# Can border-trap loss be read off the capacitance dispersion?

**Question.** I have an Al₂O₃ gate oxide on p-GaSb, biased into accumulation. Holes tunnel between the semiconductor and border traps in the oxide, so both the capacitance $C$ and the conductance $G$ depend on the angular frequency $\omega$. I was told that the trap parts obey

$$\frac{G}{\omega}=-\frac{\pi}{2}\,\frac{dC}{d\ln\omega}$$

for weak traps spread smoothly over many decades of time constant. Where does the $\pi/2$ come from? And how can the trap density, the tunnelling attenuation length and the depth weighting all drop out, when each of them changes $C$ and $G$ separately?

---

## Answer

Each of the three quantities multiplies the loss and the dispersion by the same factor. At a given frequency both probe the traps around one depth, where $\omega\tau\approx1$. The integrated responses of the two around that depth are $\pi/2$ and $1$.

### Premises and conventions

Phasors carry the factor $e^{i\omega t}$, and all admittances and capacitances are per unit area. The oxide fills $0<x<d$, with the semiconductor at $x<0$ and the gate at $x>d$. Its permittivity is $\varepsilon$, and $q$ is the elementary charge.

1. The semiconductor responds through a real, frequency-independent capacitance $C_s$. Its hole Fermi level is flat and serves as the zero of the ac potential $v(x)$. There is no series resistance, no interface-trap response and no exchange of charge between traps and gate.
2. The traps have density $N(x)$ per volume and energy, independent of energy. Hole capture into an empty trap has the rate $1/\tau(x)$ with $\tau(x)=\tau_0e^{x/\ell}$, the same for all trap energies. Here $\ell=1/(2\kappa)$ is the attenuation length of the tunnelling probability, and $\kappa$ is the decay constant of the hole amplitude.
3. Weak traps: the admittance is taken to first order in $N$. The ac voltage is small enough for linear response.
4. Smooth and wide spread: $N$ and the depth weighting vary over lengths much greater than $\ell$, and $\omega\tau_0\ll1\ll\omega\tau(d)$.

Write $Y=G+i\omega C=i\omega K$, so that the complex capacitance is $K=C-iG/\omega$. Trap parts, marked by a subscript $t$, are differences from the same stack without traps.

### Step 1: response of the traps at one depth

Let $h$ be the probability that a trap holds a hole, and $e$ its hole emission rate. Then

$$\frac{dh}{dt}=\frac{1-h}{\tau}-eh=-\left(\frac1\tau+e\right)(h-h_{\rm eq}),\qquad h_{\rm eq}=\frac{1/\tau}{1/\tau+e}.$$

At the bias point $h=h_{\rm eq}\equiv u$, so $1/\tau+e=1/(\tau u)$. The ac signal also modulates this prefactor, but the modulation multiplies $h-h_{\rm eq}=0$ and drops out of the linear response:

$$\delta h=\frac{\delta h_{\rm eq}}{1+i\omega\tau u}.$$

Detailed balance makes $u$ the Fermi function for holes, $u=1/(1+e^{(E_F-E)/k_BT})$, where the degeneracy factor is absorbed in the trap level $E$. A potential $v$ shifts $E$ by $-qv$, hence $\delta h_{\rm eq}=-qv\,du/dE$. Summing over trap energies gives the ac charge density

$$\delta\rho=-q^2Nv\int_0^1\frac{du}{1+i\omega\tau u}=-c\,v,\qquad c=q^2N\,F(\omega\tau),\qquad F(r)=\frac{\ln(1+ir)}{ir}.$$

The temperature has dropped out, because $u$ replaced $E$ as the integration variable.

### Step 2: what the gate sees

Poisson's equation is $\varepsilon v''=cv$. Gauss's law gives $\varepsilon v'(0)=C_sv(0)$ at the semiconductor and the charge $\varepsilon v'(d)$ on the gate. With the normalisation $v(d)=1$, therefore, $K=\varepsilon v'(d)$.

Without traps the potential $v_0$ is linear in $x$:

$$v_0(x)=\frac{x+\lambda}{d+\lambda},\qquad \lambda=\frac{\varepsilon}{C_s},\qquad K_0=\frac{\varepsilon}{d+\lambda}.$$

Multiply Poisson's equation by $v_0$ and integrate. Since $v_0''=0$,

$$\int_0^d c\,v\,v_0\,dx=\varepsilon\big[v_0v'-v\,v_0'\big]_0^d=K-K_0.$$

The lower limit contributes nothing, because $v$ and $v_0$ satisfy the same boundary condition there. The difference $v-v_0$ is of first order in $N$, and $c$ is already of first order. To first order, then,

$$K-K_0=\int_0^dW(x)\,F(\omega\tau(x))\,dx,\qquad W=q^2N(x)\,v_0(x)^2.$$

The weight $W$ is real and independent of frequency. It contains the trap density and the whole electrostatic depth weighting. As $K_0$ is real and constant too, $G=G_t$ and $dC/d\ln\omega=dC_t/d\ln\omega$ under these premises.

### Step 3: loss and dispersion for a constant weight

Use $\ln(1+ir)=\tfrac12\ln(1+r^2)+i\arctan r$ to separate $F$ into real and imaginary parts:

$$C_t=\int_0^dW\,\frac{\arctan r}{r}\,dx,\qquad \frac{G_t}{\omega}=\int_0^dW\,\frac{\ln(1+r^2)}{2r}\,dx,\qquad r=\omega\tau(x).$$

Define the dispersion $D=-dC_t/d\ln\omega$. At fixed $x$, $d/d\ln\omega=r\,d/dr$, so

$$D=\int_0^dW\left[\frac{\arctan r}{r}-\frac1{1+r^2}\right]dx.$$

The exponential law for $\tau$ gives $dx=\ell\,dr/r$. For constant $W$ both integrals are elementary:

$$\frac{G_t}{\omega}=\ell W\left[\arctan r-\frac{\ln(1+r^2)}{2r}\right]_{\omega\tau_0}^{\omega\tau(d)},\qquad D=\ell W\left[-\frac{\arctan r}{r}\right]_{\omega\tau_0}^{\omega\tau(d)}.$$

By premise 4 the lower limit tends to $0$ and the upper one to infinity. The brackets tend to $\pi/2$ and $1$:

$$\frac{G_t}{\omega}\to\frac{\pi}{2}\,\ell W,\qquad D\to\ell W.$$

The common factor $\ell W$ cancels from the ratio.

The plot below shows the factors that multiply $W$ in the integrals for $G_t/\omega$ and $D$, against $\omega\tau$ on a logarithmic axis, which is a linear scale of depth. Both peak near $\omega\tau=2$ and fall off on either side, so loss and dispersion probe the same traps. The loss curve is higher and broader, and the areas under the two curves, taken over $\ln(\omega\tau)$, are $\pi/2$ and 1.

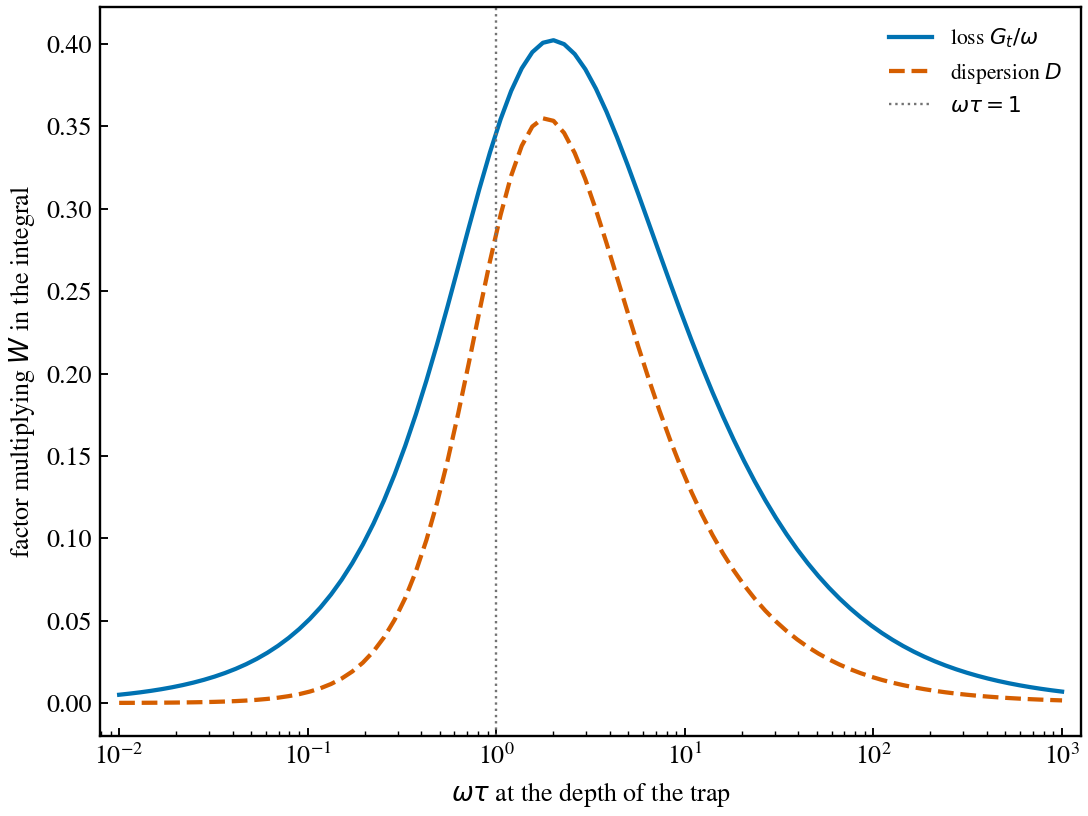

The same limit shows why this is a quarter-cycle relation. Integrating $F$ itself gives

$$K-K_0\to\ell W\,\big[1-\ln(i\omega\tau_0)\big],\qquad \ln(i\omega\tau_0)=\ln(\omega\tau_0)+\frac{i\pi}{2}.$$

The coefficient that makes the capacitance fall with $\ln\omega$ also multiplies $i\pi/2$, the logarithm of the quarter-cycle phase factor $i$.

### Step 4: a weight that varies with depth

Let $x_\omega=\ell\ln[1/(\omega\tau_0)]$ be the depth where $\omega\tau=1$, and put $y=(x-x_\omega)/\ell=\ln r$. Expand

$$W(x)=W+\ell y\,W'+\tfrac12\ell^2y^2\,W''+\dots,$$

with $W$, $W'$ and $W''$ on the right taken at $x_\omega$. The moments of the two kernels are now needed. Undoing the energy integral and writing $\eta=y+\ln u$ turns them into averages of even functions:

$$\frac{\ln(1+r^2)}{2r}=\int_0^1\frac{du}{2\cosh\eta},\qquad \frac{\arctan r}{r}-\frac1{1+r^2}=\int_0^1\frac{du}{2\cosh^2\eta}.$$

The ingredients, with $\eta$ running over the whole real axis, are

- $\int d\eta/(2\cosh\eta)=\pi/2$ and $\int\eta^2d\eta/(2\cosh\eta)=\pi^3/8$;
- $\int d\eta/(2\cosh^2\eta)=1$ and $\int\eta^2d\eta/(2\cosh^2\eta)=\pi^2/12$;
- $\int_0^1(-\ln u)\,du=1$ and $\int_0^1\ln^2u\,du=2$.

Insert $y=\eta-\ln u$. Terms odd in $\eta$ vanish, which leaves

$$\frac{G_t}{\omega}=\frac{\pi}{2}\,\ell\left[W+\ell W'+\frac{\ell^2}{2}\left(2+\frac{\pi^2}{4}\right)W''+\dots\right],$$

$$D=\ell\left[W+\ell W'+\frac{\ell^2}{2}\left(2+\frac{\pi^2}{12}\right)W''+\dots\right].$$

The gradient $W'$ enters both in the same way, so it cancels as well. The first difference comes from the curvature:

$$\frac{G_t}{\omega}=\frac{\pi}{2}\left[D+\frac{\pi^2}{12}\,\ell^3W''+\dots\right].$$

If $W$ varies over a length $L$, the relative correction is of order $(\ell/L)^2$. At leading order,

$$\boxed{\frac{G_t}{\omega}=-\frac{\pi}{2}\,\frac{dC_t}{d\ln\omega}}$$

whatever the values of $N$, $\ell$ and $v_0$ at the probed depth.

### Numerical illustration: a model Al₂O₃/p-GaSb stack

Take an oxide of thickness 8 nm in accumulation. The model parameters are all assumed:

- relative permittivity of the oxide film 9, and $C_s=$ 3.0 µF/cm²;
- $\ell=$ 0.10 nm and $\tau_0=$ 100 ps;
- trap density at the interface 2 × 10¹⁸ eV⁻¹ cm⁻³.

Two profiles are compared: a uniform density, and one that decays as $e^{-x/L}$ with an assumed $L=$ 1.0 nm. The numbers below therefore belong to the model.

At the measuring frequency of 10 kHz the depth $x_\omega$ is 1.20 nm. The dispersion is taken from the capacitances at 1 kHz and 100 kHz, which lie symmetrically about 10 kHz on a logarithmic scale:

$$D\approx\frac{C_t(\omega_{\rm low})-C_t(\omega_{\rm high})}{\ln(\omega_{\rm high}/\omega_{\rm low})}.$$

This quotient is the mean of $D$ over the interval. Through first order in the gradient of $W$, $D$ is linear in $\ln\omega$, so the mean equals the value at the centre. The integrals of Step 3, evaluated numerically with the full $W(x)$, give:

| Quantity | Uniform density | Decaying density |
|---|---|---|
| $C_t$ at 1 kHz (nF/cm²) | 5.150 | 2.343 |
| $C_t$ at 100 kHz (nF/cm²) | 3.113 | 1.787 |
| $D$ from these two (nF/cm²) | 0.4422 | 0.1208 |
| $(\pi/2)D$ (nF/cm²) | 0.6946 | 0.1897 |
| $G_t/\omega$ integrated directly (nF/cm²) | 0.6945 | 0.1897 |
| $(G_t/\omega)/D$ | 1.571 | 1.571 |

The two profiles give different losses and different dispersions, while both ratios agree with $\pi/2=$ 1.571 to within one part in a thousand. For the uniform density, the two capacitances alone predict a trap conductance of 43.6 µS/cm² at 10 kHz. Direct integration gives 43.6 µS/cm².